# Magnetic VCD of a T₂ stretch: g-factor from moments

## 1. Problem

Model system: a tetrahedral hydride XH₄ in the role of a silane-type deposition gas, frozen into an inert film. Its triply degenerate stretch $\nu_3$ (T₂) is recorded

- at zero field: absorbance $A$;
- at $B=$ 8 T, field along the beam: difference $\Delta A=A_L-A_R$ for left and right circularly polarised light.

The readings below are made for this exercise and rounded as data are. Position is $x=\tilde\nu-\tilde\nu_{\rm ref}$, with $\tilde\nu_{\rm ref}$ a fixed wavenumber near the band centre. $\Delta A$ is in parts per million (ppm) of an absorbance unit.

| $x$ / cm⁻¹ | $A$ | $\Delta A$ / ppm |
|---:|---:|---:|
| -8 | 0.001 | 4 |
| -6 | 0.004 | 16 |
| -4 | 0.080 | 220 |
| -2 | 0.416 | 619 |
| 0 | 0.789 | 231 |
| 2 | 0.557 | -528 |
| 4 | 0.144 | -311 |
| 6 | 0.016 | -49 |
| 8 | 0 | -6 |

Standard errors, rounding included:

- each $A$: $s_A=$ 0.002;
- each $\Delta A$: $s_\Delta=$ 5 ppm;
- common scale factor of all $\Delta A$ readings: $s_k=$ 1 %;
- field: $s_B=$ 0.04 T.

All these errors are independent of each other.

**Wanted:** the vibrational g-factor $g_v$ with its sign, the relative difference $b$ between the left and right band strengths, and the errors of both.

## 2. Premises and conventions

1. The molecules do not rotate. The film leaves the T₂ level degenerate at $B=0$. Broadening comes from a spread of band positions, the same for all three components.
2. The vibrational ground state is nondegenerate and has no magnetic moment. Level shifts are taken to first order in $B$.
3. Field and beam both point along $+z$.
4. Left circular light has $\boldsymbol\epsilon_L=(1,i,0)/\sqrt2$ with time factor $e^{-i\omega t}$. Its field turns counterclockwise for an observer who looks towards the source. Right circular light has $\boldsymbol\epsilon_R=(1,-i,0)/\sqrt2$.
5. $g_v$ is defined by $\mathbf m=g_v\mu_N\mathbf L$, with $\mathbf L$ the dimensionless angular momentum of the T₂ level and $\mu_N$ the nuclear magneton.
6. The left and right band strengths may differ by a factor that is constant across the band: $1+b/2$ against $1-b/2$.

## 3. From the level to the spectrum

**Zeeman operator.** Let $|x\rangle,|y\rangle,|z\rangle$ be the real states of the singly excited mode.

- $\mathbf m$ is odd under time reversal, so its matrix in real states is imaginary and antisymmetric.
- A 3 × 3 antisymmetric matrix has three independent elements. In $T_d$ they transform as T₁, as $\mathbf m$ does. One constant therefore fixes all of $\mathbf m$:

$$\langle i|m_k|j\rangle=g_v\mu_N\,(L_k)_{ij},\qquad (L_k)_{ij}=-i\,\varepsilon_{kij}.$$

- $\varepsilon_{kij}$ keeps its form under rotations. The component of $\mathbf L$ along any direction has eigenvalues $l=1,0,-1$, so the orientation of the molecule drops out.

**Shifts.** From $H=-\mathbf m\cdot\mathbf B$, the component $l$ moves by $l\,\delta$ in wavenumber, with

$$\delta=-\frac{g_v\mu_N B}{hc}.$$

For $g_v>0$ the $l=+1$ component moves down.

**Selection.** The transition dipole to $|i\rangle$ is $\mu_0$ along $i$. With $|\pm1\rangle=(|x\rangle\pm i|y\rangle)/\sqrt2$,

$$\langle\pm1|\boldsymbol\mu\cdot\boldsymbol\epsilon|0\rangle=\frac{\mu_0(\epsilon_x\mp i\epsilon_y)}{\sqrt2}.$$

- For $\boldsymbol\epsilon_L$ this is $\mu_0$ for $l=+1$ and zero for $l=-1$.
- For $\boldsymbol\epsilon_R$ the roles are swapped.
- The $l=0$ dipole lies along the beam and does not absorb.

**Spectrum.** Each polarisation sees one component, shifted rigidly:

$$A_L=(1+\tfrac b2)\,A(x-\delta),\qquad A_R=(1-\tfrac b2)\,A(x+\delta).$$

To first order in $\delta$ and $b$,

$$\Delta A=-2\delta\,\frac{dA}{dx}+b\,A .$$

The first part is the A term. It has the shape of a derivative. The second part has the shape of the band itself.

## 4. Moments separate the two unknowns

Let $S=\int A\,dx$, let $\bar x$ be the centroid of $A$, and put $u=x-\bar x$, so that $\int uA\,dx=0$. A shift of the integration variable gives

$$\int\Delta A\,dx=(1+\tfrac b2)S-(1-\tfrac b2)S=bS,$$

$$\int u\,\Delta A\,dx=(1+\tfrac b2)\,\delta S+(1-\tfrac b2)\,\delta S=2\delta S.$$

- Neither line expands in $\delta$ or assumes a band shape. The premises are rigid shifts by $\pm\delta$, a strength factor for each polarisation that is constant across the band, and finite moments.
- The zeroth moment gives $b$. The first moment about the centroid gives $\delta$.

Hence

$$g_v=-\frac{hc}{2\mu_N B}\,\frac{\int u\,\Delta A\,dx}{\int A\,dx}.$$

**Sums for integrals.** On an equally spaced grid the spacing cancels in the ratios. With $W=\sum_iA_i$, $\bar x=\sum_i x_iA_i/W$ and $u_i=x_i-\bar x$,

$$b=\frac{\sum_i\Delta A_i}{W},\qquad \delta=\frac{\sum_i u_i\,\Delta A_i}{2W}.$$

## 5. Numbers

| Step | Value |
|---|---|
| $W$ | 2.01 |
| $\bar x$ | 0.300 cm⁻¹ |
| $\sum\Delta A_i$ | 196 ppm |
| $\sum u_i\,\Delta A_i$ | −4950 ppm cm⁻¹ |
| $b$ | 9.77 × 10⁻⁵ |
| $\delta$ | −0.00123 cm⁻¹ |
| $c\,\delta$ | −36.9 MHz |
| $\mu_NB/hc$ | 0.00203 cm⁻¹ |
| $g_v$ | 0.606 |

**Sign.** $\Delta A$ is positive on the low-wavenumber side, so left circular light absorbs at lower wavenumber. The $l=+1$ component has moved down, $\delta<0$, and $g_v>0$. If the labels L and R were interchanged, every $\Delta A$ would change sign, and $g_v$ with it.

**Splitting and width.** The root-mean-square width is $\sqrt{Q/W}$ with $Q=\sum_iu_i^2A_i$, here 2.01 cm⁻¹. The splitting $2|\delta|$ is 0.00123 of it.

**Why the centroid matters.** A first moment about $x=0$ would give

$$\frac{\sum_i x_i\,\Delta A_i}{2W}=\delta+\frac{b\bar x}2 .$$

The extra term would change $g_v$ by −0.00720. It vanishes if $b=0$ or if the origin is the centroid.

## 6. How errors carry through

**Readings of ΔA.** The estimate is linear in them:

$$\frac{\partial\delta}{\partial\Delta A_j}=\frac{u_j}{2W}.$$

**Readings of A.** They enter through $W$ and through $\bar x$. From $\partial W/\partial A_j=1$ and $\partial\bar x/\partial A_j=u_j/W$,

$$\frac{\partial\delta}{\partial A_j}=-\frac{\delta}{W}-\frac{u_j}{2W^2}\sum_i\Delta A_i=-\frac{2\delta+b\,u_j}{2W}.$$

**Sum over independent readings:**

$$s_\delta^2=\frac{1}{4W^2}\Big[s_\Delta^2\sum_i u_i^2+s_A^2\sum_i(2\delta+b\,u_i)^2\Big].$$

**Scale and field.** $\delta$ is proportional to the scale factor of $\Delta A$, and $g_v\propto\delta/B$. Both relative errors pass through undiminished:

$$\Big(\frac{s_g}{g_v}\Big)^2=\Big(\frac{s_\delta}{\delta}\Big)^2+s_k^2+\Big(\frac{s_B}{B}\Big)^2 .$$

| Source | Relative error of $g_v$ |
|---|---:|
| $\Delta A$ readings | 1.6 % |
| $A$ readings | 0.31 % |
| scale of $\Delta A$ | 1.0 % |
| field | 0.50 % |
| total | 2.0 % |

The $\Delta A$ readings give the largest share. With $n$ independent repeats of the $\Delta A$ record, their variance falls as $1/n$ and the other shares stay. The total then tends to 1.2 %.

**Error of b.** With $\partial b/\partial\Delta A_j=1/W$, $\partial b/\partial A_j=-b/W$ and $N=9$ points,

$$s_b^2=\frac{N\,(s_\Delta^2+b^2s_A^2)}{W^2}+b^2s_k^2 .$$

**Correlation.** The errors of the $\Delta A$ readings alone give $\delta$ and $b$ the correlation coefficient

$$\rho=\frac{\sum_iu_i}{\sqrt{N\sum_iu_i^2}},$$

here −0.058. It would vanish for a grid centred on $\bar x$.

**Result:**

- $g_v=$ 0.606 ± 0.012
- $b=$ 98 ppm ± 8 ppm

## 7. Do the data fit the model?

Two unknowns were drawn from two moments, so those moments cannot test the model. The third moment can. The same shift of variable gives

$$\int u^3\Delta A\,dx=6\delta\int u^2A\,dx+b\int u^3A\,dx+2\delta^3S .$$

The last term is smaller than the first by the factor $\delta^2W/(3Q)=$ 1.3 × 10⁻⁷ and is dropped. With $C=\sum_iu_i^3A_i$, a second estimate is

$$\delta_3=\frac{\sum_iu_i^3\,\Delta A_i-b\,C}{6Q}.$$

It gives $\delta_3=$ −0.00127 cm⁻¹.

Both estimates use the same readings, so their errors are correlated. The error of the difference follows from the combined weight of each reading:

$$\frac{\partial(\delta_3-\delta)}{\partial\Delta A_j}=\frac{u_j^3-C/W}{6Q}-\frac{u_j}{2W}.$$

- difference $\delta_3-\delta$: −3.6 × 10⁻⁵ cm⁻¹
- its standard error from the $\Delta A$ readings alone: 6.5 × 10⁻⁵ cm⁻¹

The difference is smaller than its standard error. At this level the data do not contradict a rigid shift.

**Grid check.** Take a Gaussian band with the centroid and variance found above, sample it and its A term at the nine points, and apply the estimator. The result for $|\delta|$ is low by the relative amount 9.5 × 10⁻⁵, which is less than the relative error from the $\Delta A$ readings. For this shape, the finite grid does not limit the result.

Position $x$ runs across the band in the plot, which compares the $\Delta A$ readings at $B=$ 8 T with the first-order $\Delta A$ of this Gaussian, its area taken from the $A$ readings. The curves hold $\delta=$ −0.00123 cm⁻¹ and $b=$ 98 ppm fixed. The A term changes sign at the centroid, the smaller term $bA$ is positive on both sides, and their sum follows the readings closely.

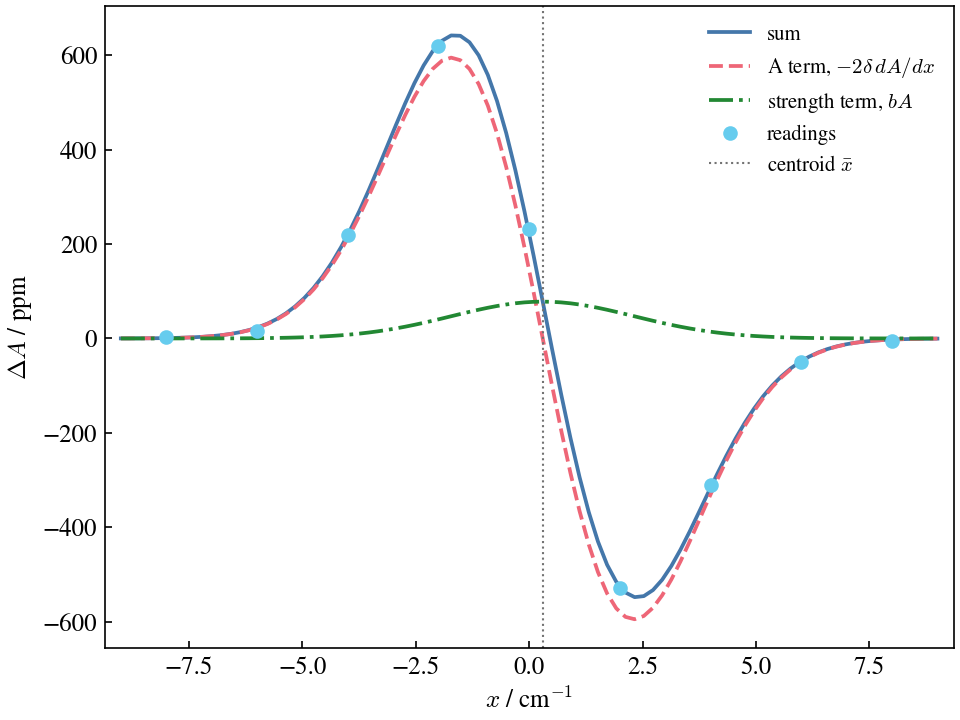

## 8. What if the carrier were axial?

Suppose the same readings came from a doubly degenerate (E) fundamental of a non-rotating axial molecule. The antisymmetric matrix is now 2 × 2 and has one independent element, so the moment lies along the molecular axis. Let the axis make the angle $\theta$ with the field.

- The components $l'=\pm1$ about the axis shift by $\pm\delta\cos\theta$.
- Projection of the circular dipoles on $\boldsymbol\epsilon_L$ gives relative strengths $p_\pm=\big[(1\pm\cos\theta)/2\big]^2$. For $\boldsymbol\epsilon_R$ they are interchanged.

Per molecule, in units of the band area seen by either polarisation at $\theta=0$:

$$\text{first moment of }\Delta A:\quad 2\delta\cos\theta\,(p_+-p_-)=2\delta\cos^2\theta,$$

$$\text{area of }A:\quad p_++p_-=\tfrac12(1+\cos^2\theta).$$

| Orientation | First moment / area | A term |
|---|---|---|
| cubic T mode, any orientation | $2\delta$ | $-2\delta\,dA/dx$ |
| axial E mode, axis along field | $2\delta$ | $-2\delta\,dA/dx$ |
| axial E mode, random | $\delta$ | $-\delta\,dA/dx$ |

For the random case the averages are $\langle\cos^2\theta\rangle=1/3$ and hence $2\delta/3$ over $2/3$.

The A terms of the three cases have the same shape to first order in $\delta$. The shape therefore does not tell the cases apart, and symmetry and orientation must be known beforehand. Read as a random axial sample, the same data would give $g_v=$ 1.21, twice the value for the T₂ mode.

## 9. Reading the g-factor

Replace the mode by one charge $q$ of mass $m$ in an isotropic harmonic well. Its moment is $\mathbf m=(q/2m)\,\hbar\mathbf L$. With $\mu_N=e\hbar/2m_p$,

$$g_v=\frac{q}{e}\,\frac{m_p}{m}.$$

The moments thus fix the ratio $q/m$ of this equivalent oscillator, including its sign, but not $q$ and $m$ separately. The inferred value equals that of a charge of 0.606 $e$ on one proton mass, with the same relative error of 2.0 %.